\section*{Premises}

A particle of mass $m$ moves in one dimension in a potential $V(x)$ with equivalent wells. Tunnelling splits the ground level of a double well by $\Delta$ and broadens that of a periodic potential into a band of width $W$. We derive both, including the first relative correction in $\hbar$.

Let $\omega$ be the angular frequency of small oscillations in a well and $\ell$ a length scale. With $x=\ell y$ and $V=m\omega^2\ell^2U(y)$, the Hamiltonian is
\begin{equation}
\frac{H}{\hbar\omega}=-\frac g2\frac{d^2}{dy^2}+\frac{U(y)}{g},\qquad g=\frac{\hbar}{m\omega^2\ell^2/\omega}=\frac{\hbar}{m\omega\ell^2}.
\label{ham}
\end{equation}
The premises are these.
\begin{enumerate}
\item $U$ is smooth, even, and positive for $|y|<a$. It has minima at $y=\pm a$, where $U=0$ and $U''=1$. It is either a double well or periodic with period $2a$.
\item $g\ll1$, and path integrals are expanded by Laplace's method as asymptotic series in $g$.
\item The lowest states are described by one orbital per well, with energy $E_0$ and hopping matrix element $-\hbar\omega K$ between neighbours. The exponentially small number $K$ is kept to first order.
\end{enumerate}
Two wells then have the levels $E_0\mp\hbar\omega K$, and a chain of period $d$ has the band $E_0-2\hbar\omega K\cos kd$ at wave number $k$. Hence
\begin{equation}
\Delta=2\hbar\omega K,\qquad W=4\hbar\omega K.
\label{widths}
\end{equation}

\section*{Step 1: hopping as a path integral}

Let $\tau$ be imaginary time in units of $1/\omega$, with a dot for $d/d\tau$. By the Feynman--Kac formula, the matrix element of $e^{-HT/\hbar\omega}$ between two positions is a sum over the paths joining them:
\begin{equation}
Z=\int\mathcal Dy\,\exp\left[-\frac1g\int_{-T/2}^{T/2}\left(\tfrac12\dot y^2+U\right)d\tau\right].
\end{equation}
Call it $Z_0$ for paths from $a$ to $a$, and $Z_1$ for paths from $-a$ to $a$. At a given small $g$, take $T$ so large that the excited states have decayed from both $Z_0$ and $Z_1$, while $KT\ll1$. Expanding to first order in the hopping, as in premise 3, then gives $Z_1/Z_0=KT+\text{const}$. We therefore need the part of this ratio that grows with $T$.

The path of least action in $Z_0$ rests at $y=a$. In $Z_1$ it is the instanton $y_c(\tau)$, the solution of $\ddot y_c=U'(y_c)$ that runs from $-a$ to $a$. Choose $y_c(0)=0$. Its velocity $v$, which is even in $\tau$, and its action $S_0$ obey
\begin{equation}
v=\dot y_c=\sqrt{2U(y_c)},\qquad \frac{S_0}{\hbar}=\frac sg,\qquad s=\int_{-\infty}^{\infty}v^2\,d\tau .
\end{equation}
Define $v_0=v(0)$ and $r=\dot v/v$, so that $r(0)=0$. Since $U''(a)=1$, at large $\tau$ we have $v\to Ce^{-\tau}$ with a constant $C$, and $r\to-1$.

Put $y=y_c+\sqrt g\,\eta$, and let $U_n(\tau)$ be the $n$th derivative of $U$ at $y_c(\tau)$. The action divided by $\hbar$ becomes
\begin{equation}
\frac sg+\int\left(\frac12\eta M\eta+\frac{\sqrt g}{6}U_3\eta^3+\frac g{24}U_4\eta^4+\dots\right)d\tau,\qquad M=-\frac{d^2}{d\tau^2}+U_2.
\label{action}
\end{equation}
The terms in $U_3$ and $U_4$ are the cubic and quartic vertices.

\section*{Step 2: the zero mode and its Jacobian}

Differentiating the equation of motion gives $Mv=0$. The fluctuation $\eta\propto v$, called the zero mode, shifts the instanton in time at no cost in action, so it cannot be integrated as a Gaussian. We trade it for the crossing time $\tau_0$.

Let $F(\tau_0)$ be the average of $y$ over a narrow symmetric window centred on $\tau_0$. For a path in $Z_1$, $F$ goes from negative to positive, so its upward zero crossings outnumber the downward ones by one:
\begin{equation}
1=\int d\tau_0\,F'(\tau_0)\,\delta\bigl(F(\tau_0)\bigr).
\end{equation}
Insert this into $Z_1$. Away from the ends, every $\tau_0$ contributes equally, which produces the factor $T$. Set $\tau_0=0$ and shrink the window. The inserted factor becomes
\begin{equation}
\frac{v_0}{\sqrt g}\,\delta\bigl(\eta(0)\bigr)\left[1+\frac{\sqrt g}{v_0}\dot\eta(0)\right].
\label{jac}
\end{equation}
Because the window is symmetric, $\dot\eta(0)$ means the average of the left and right slopes. The delta function pins the fluctuation at $\tau=0$, and the second term in the bracket is the Jacobian vertex.

\section*{Step 3: the Gaussian prefactor}

Pinning makes the two half-lines independent. The covariance $G(\tau,\sigma)=\langle\eta(\tau)\eta(\sigma)\rangle$ vanishes for times of opposite sign. On each half-line it is the Green function of $M$ that vanishes at the origin. Define
\begin{equation}
h(\tau)=\int_0^\tau\frac{d\sigma}{v(\sigma)^2}.
\end{equation}
The product $vh$ is a second solution of $M\eta=0$. It starts from zero with slope $1/v_0$, and its Wronskian with $v$ is $v^2\dot h=1$. Therefore
\begin{equation}
G(\tau,\sigma)=v(\tau)v(\sigma)h(\sigma)\quad(0\le\sigma\le\tau),\qquad D(\tau)\equiv G(\tau,\tau)=v^2h .
\label{green}
\end{equation}
L'H\^opital's rule gives $D\to1/2$ at large $\tau$. Thus $G$ approaches $G_0=\frac12e^{-|\tau-\sigma|}$, the covariance in $Z_0$.

In $Z_0$, the variable $\eta(0)$ is Gaussian with variance $1/2$, so inserting $\delta(\eta(0))$ there multiplies it by $1/\sqrt\pi$. It remains to compare the two pinned integrals, in which each half-line contributes $(\det M)^{-1/2}$.

By the Gelfand--Yaglom theorem, the ratio of two such determinants, with zero boundary values on $[0,L]$, is the ratio at $L$ of the solutions of $M\eta=0$ that start with value zero and unit slope. These solutions are $v_0vh$ for the instanton and $\sinh\tau$ for the resting path. As $L\to\infty$, their ratio $v_0D/(v\sinh L)$ tends to $v_0/C$. The two halves together supply $C/v_0$, and Eq.~\eqref{jac} gives the leading hopping amplitude
\begin{equation}
K_0=\frac{v_0}{\sqrt g}\,\frac1{\sqrt\pi}\,\frac C{v_0}\,e^{-s/g}=\frac{C}{\sqrt{\pi g}}\,e^{-s/g}.
\label{K0}
\end{equation}

\section*{Step 4: the terms of order $g$}

Expand the exponential of the vertices in Eq.~\eqref{action} and multiply by the bracket in Eq.~\eqref{jac}. Each half-integer power of $g$ carries an odd number of factors $\eta$ and averages to zero. Hence
\begin{equation}
K=K_0\left[1+cg+O(g^2)\right],\qquad c=c_4+c_3+c_J-c_0 .
\label{series}
\end{equation}
Here $c_4$ comes from one quartic vertex, $c_3$ from two cubic vertices, and $c_J$ from the Jacobian vertex with one cubic vertex. The term $c_0$ is the corresponding correction to $Z_0$.

Wick's theorem evaluates a Gaussian average as the sum over all pairings. It gives $\langle\eta^4\rangle=3D^2$ and $\langle\eta(\tau)^3\eta(\sigma)^3\rangle=9D(\tau)GD(\sigma)+6G^3$. With the weights $-1/24$ and $1/72$ from the expansion,
\begin{equation}
\begin{aligned}
c_4&=-\frac18\int U_4D^2\,d\tau,\\
c_3&=\iint U_3(\tau)U_3(\sigma)\left[\frac18D(\tau)GD(\sigma)+\frac1{12}G^3\right]d\tau\,d\sigma,\\
c_J&=-\frac1{2v_0}\int\langle\dot\eta(0)\eta(\tau)\rangle\,U_3D\,d\tau .
\end{aligned}
\label{terms}
\end{equation}
The last line combines the weight $-1/6$ with three pairings.

\section*{Step 5: evaluating the integrals}

Define $Q=v\ddot v-\dot v^2=v^2\dot r$. Differentiating $\ddot v=U_2v$ shows that
\begin{equation}
U_3v^3=\dot Q,\qquad U_4v^4=\ddot Q-3r\dot Q .
\end{equation}
Both $Q$ and $Qh=\dot rD$ vanish at infinity, and $Q\dot h=\dot r$. Integration, by parts in the second case, then gives
\begin{equation}
\int_\sigma^\infty\dot Q\,d\tau=-Q,\qquad \int_\sigma^\infty\dot Qh\,d\tau=1+r-Qh,
\label{inner}
\end{equation}
with the right sides taken at $\sigma$.

\emph{Jacobian term.} For $\tau>0$, Eq.~\eqref{green} gives $\langle\dot\eta(0)\eta(\tau)\rangle=v/(2v_0)$, the factor $1/2$ coming from the average of the two slopes. This covariance and $U_3$ are both odd in $\tau$, so the two halves contribute equally. Equation~\eqref{inner} at $\sigma=0$ yields
\begin{equation}
c_J=-\frac1{2v_0^2}\int_0^\infty\dot Qh\,d\tau=-\frac1{2v_0^2}.
\end{equation}

\emph{Cubic and quartic terms.} The two halves give a factor 2 in $c_4$. The two halves and two time orderings give a factor 4 in $c_3$. Integrate over the later time with Eq.~\eqref{inner}, and cut off the remaining time at a large value $L$. Then $c_4+c_3=\int_0^LI\,d\tau$, where
\begin{equation}
I=-\tfrac14(\ddot Q-3r\dot Q)h^2+\tfrac12\dot Qh^2(1+r-Qh)-\tfrac13Q\dot Qh^3 .
\end{equation}
To remove the powers of $h$, introduce
\begin{equation}
P=-\tfrac14\dot Q+\left(\tfrac12+\tfrac54r\right)Q,\qquad R=-\tfrac14\dot r+\tfrac18(1+r)(1+3r).
\end{equation}
Using $Q\dot h=\dot r$ turns $I$ into $\dot Ph^2-\frac5{12}\,d(Q^2h^3)/d\tau$. Substituting $Q=v^2\dot r$ shows that $P/v^2=\dot R$. Two applications of the product rule now give
\begin{equation}
I=\dot B+\frac{2R}{v^2},\qquad B=-\frac5{12}\left(\frac Q{v^3}\right)^2D^3+\frac P{v^4}D^2-\frac{2R}{v^2}D .
\end{equation}
Since $D(0)=0$, also $B(0)=0$.

\emph{Subtraction of $Z_0$.} Near the ends of the time interval the instanton has reached a minimum, so end effects cancel in $Z_1/Z_0$. The term $c_0$ follows from the first two lines of Eq.~\eqref{terms}, with $G_0$ in place of $G$ and the derivatives of $U$ taken at $a$. Write $\gamma=U'''(a)$. The quartic term and the pairs of times of equal sign contribute $I_\infty L$, where $I_\infty$ is the large-$\tau$ limit of $I$. The resting path is not pinned, so pairs of opposite sign contribute as well:
\begin{equation}
2\gamma^2\int_0^\infty\!\!\int_0^\infty\left[\frac{e^{-(\tau+\sigma)}}{64}+\frac{e^{-3(\tau+\sigma)}}{96}\right]d\tau\,d\sigma=\frac{29}{864}\gamma^2 .
\end{equation}
Collecting the terms and letting $L\to\infty$ gives the first anharmonic correction:
\begin{equation}
c=-\frac1{2v_0^2}+B(\infty)+\int_0^\infty\left(\frac{2R}{v^2}-I_\infty\right)d\tau-\frac{29}{864}\gamma^2 .
\label{result}
\end{equation}

\section*{Step 6: two potentials}

Solving $\dot y_c=\sqrt{2U}$ and applying the definitions gives the following entries. The auxiliary variable $t$ tends to 1 at large $\tau$, where $D\to1/2$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Cosine & Quartic double well\\
\hline
$U$ & $1+\cos y$ & $(1-y^2)^2/8$\\
$t$ & $\tanh\tau$ & $\tanh(\tau/2)$\\
$y_c$ & $2\arcsin t$ & $t$\\
$v$ & $2\sqrt{1-t^2}$ & $(1-t^2)/2$\\
$r$ & $-t$ & $-t$\\
$s,\ C,\ v_0,\ \gamma$ & $8,\ 4,\ 2,\ 0$ & $2/3,\ 2,\ 1/2,\ 3$\\
$Q$ & $-v^4/4$ & $-v^3$\\
$P/v^4$ & $-(2-t)/16$ & $-1/(1+t)$\\
$2R/v^2$ & $1/16+e^{-2\tau}/8$ & $(1+e^{-\tau})^2/2$\\
$I_\infty$ & $1/16$ & $1/2$\\
$B(\infty)$ & $-3/64$ & $-41/96$\\
\hline
\end{tabular}
\end{center}

For the double well, Eq.~\eqref{result} reads $c=-2-\frac{41}{96}+\frac54-\frac{29}{96}=-\frac{71}{48}$. Substituting $g=s\hbar/S_0$ in Eqs.~\eqref{widths}, \eqref{K0} and \eqref{series} gives
\begin{equation}
\Delta=\Delta_{\rm inst}\left[1-\frac{71}{72}\frac{\hbar}{S_0}+O\!\left(\frac{\hbar^2}{S_0^2}\right)\right],\qquad \Delta_{\rm inst}=2\hbar\omega\sqrt{\frac{6S_0}{\pi\hbar}}\,e^{-S_0/\hbar}.
\end{equation}
For the cosine, $c=-\frac18-\frac3{64}+\frac1{16}=-\frac7{64}$, and
\begin{equation}
W=W_{\rm inst}\left[1-\frac78\frac{\hbar}{S_0}+O\!\left(\frac{\hbar^2}{S_0^2}\right)\right],\qquad W_{\rm inst}=4\hbar\omega\sqrt{\frac{2S_0}{\pi\hbar}}\,e^{-S_0/\hbar}.
\label{band}
\end{equation}
Under the three premises, including the correction lowers the relative error of either asymptotic formula from order $\hbar/S_0$ to order $(\hbar/S_0)^2$.

\section*{Numerical illustration: a cosine superlattice}

Take an electron in a model superlattice $V=\frac12V_0[1+\cos(2\pi x/d)]$. The assumed parameters are an effective mass of 0.2 electron masses, a barrier $V_0$ of 100 meV, and periods $d$ of 20, 30 and 40 nm. With $\ell=d/2\pi$,
\begin{equation}
\omega=\frac{2\pi}{d}\sqrt{\frac{V_0}{2m}},\qquad g=\frac{2\hbar\omega}{V_0},\qquad \frac{S_0}{\hbar}=\frac8g .
\end{equation}
Setting $y=2z$ in Eq.~\eqref{ham} turns the Schr\"odinger equation at energy $E$ into Mathieu's equation,
\begin{equation}
\frac{d^2\psi}{dz^2}+(A-2q\cos2z)\psi=0,\qquad q=\frac4{g^2},\qquad A=\frac8g\left(\frac E{\hbar\omega}-\frac1g\right).
\end{equation}
In the plane waves $e^{i(2n+\nu)z}$, with integer $n$ and $\nu=kd/\pi$, the values of $A$ are the eigenvalues of a tridiagonal matrix with diagonal entries $(2n+\nu)^2$ and off-diagonal entries $q$. We keep $|n|\le12$. The lowest eigenvalue is the Mathieu characteristic value $a_0$ at the zone centre, $\nu=0$, and $b_1$ at the zone edge, $\nu=1$. The band width is therefore $W_M=\hbar\omega g(b_1-a_0)/8$.

For the period of 20 nm, $\hbar\omega$ is 43.4 meV and diagonalisation gives a width of 0.03720 meV. The leading formula $W_{\rm inst}$ gives 0.04142 meV, and the corrected value $W_{\rm corr}=W_{\rm inst}(1-7\hbar/8S_0)$ is 0.03749 meV. The table lists the errors relative to $W_M$, together with $\kappa=(S_0/\hbar)(W_M/W_{\rm inst}-1)$, which by Eq.~\eqref{band} tends to $-7/8$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (nm) & $S_0/\hbar$ & Error of $W_{\rm inst}$ (\%) & Error of $W_{\rm corr}$ (\%) & $\kappa$\\
\hline
20 & 9.22 & 11.3 & 0.784 & $-0.940$\\
30 & 13.8 & 7.07 & 0.302 & $-0.914$\\
40 & 18.4 & 5.15 & 0.160 & $-0.903$\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $S_0$ doubles. The leading error falls by a factor of 2.2 and the corrected error by a factor of 4.9, compared with the limiting factors 2 and 4 for errors of first and second order. Extrapolating the three values of $\kappa$ to $\hbar/S_0=0$ with a quadratic in $\hbar/S_0$ gives $-0.878$, within one percent of the derived coefficient $-7/8$.

How much accuracy does the correction gain as the wells move apart? The figure shows the errors of $W_{\rm inst}$ and $W_{\rm corr}$ relative to $W_M$ against the period on logarithmic axes, at a fixed barrier of 100 meV and a mass of 0.2 electron masses, so that $S_0\propto d$. The leading error approaches the derived term $7\hbar/8S_0$ and falls roughly as $1/d$, while the corrected error is smaller throughout and falls roughly as $1/d^2$.

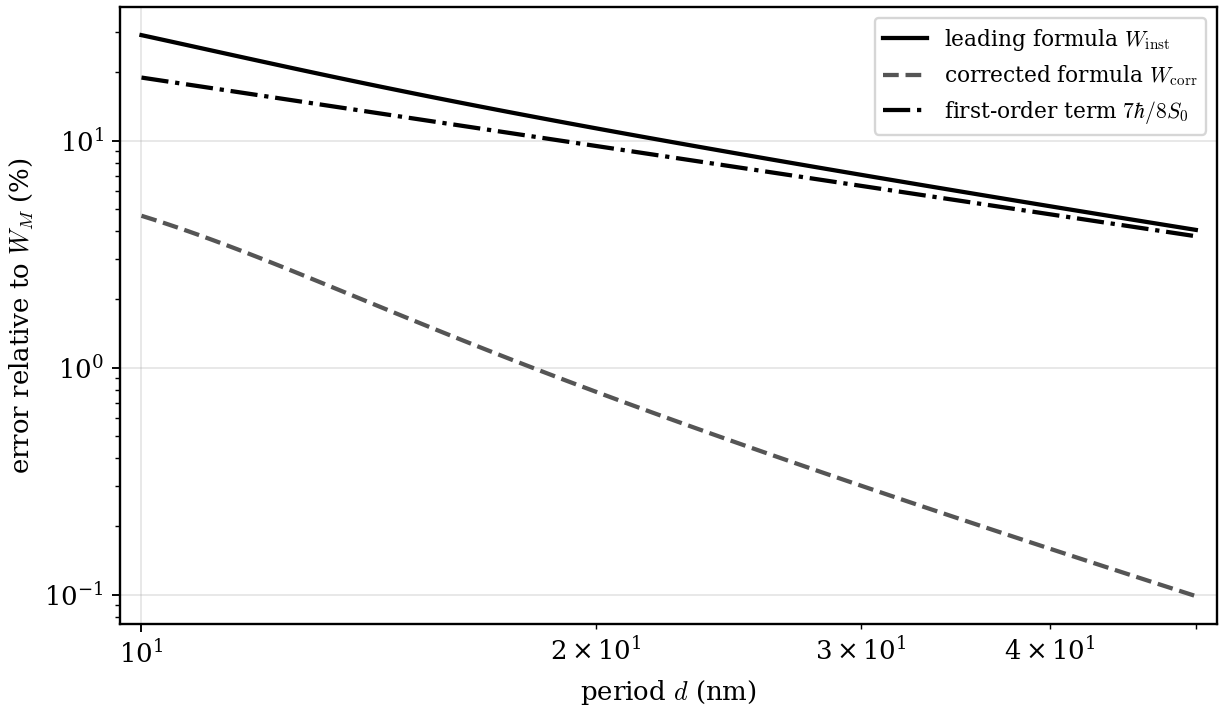

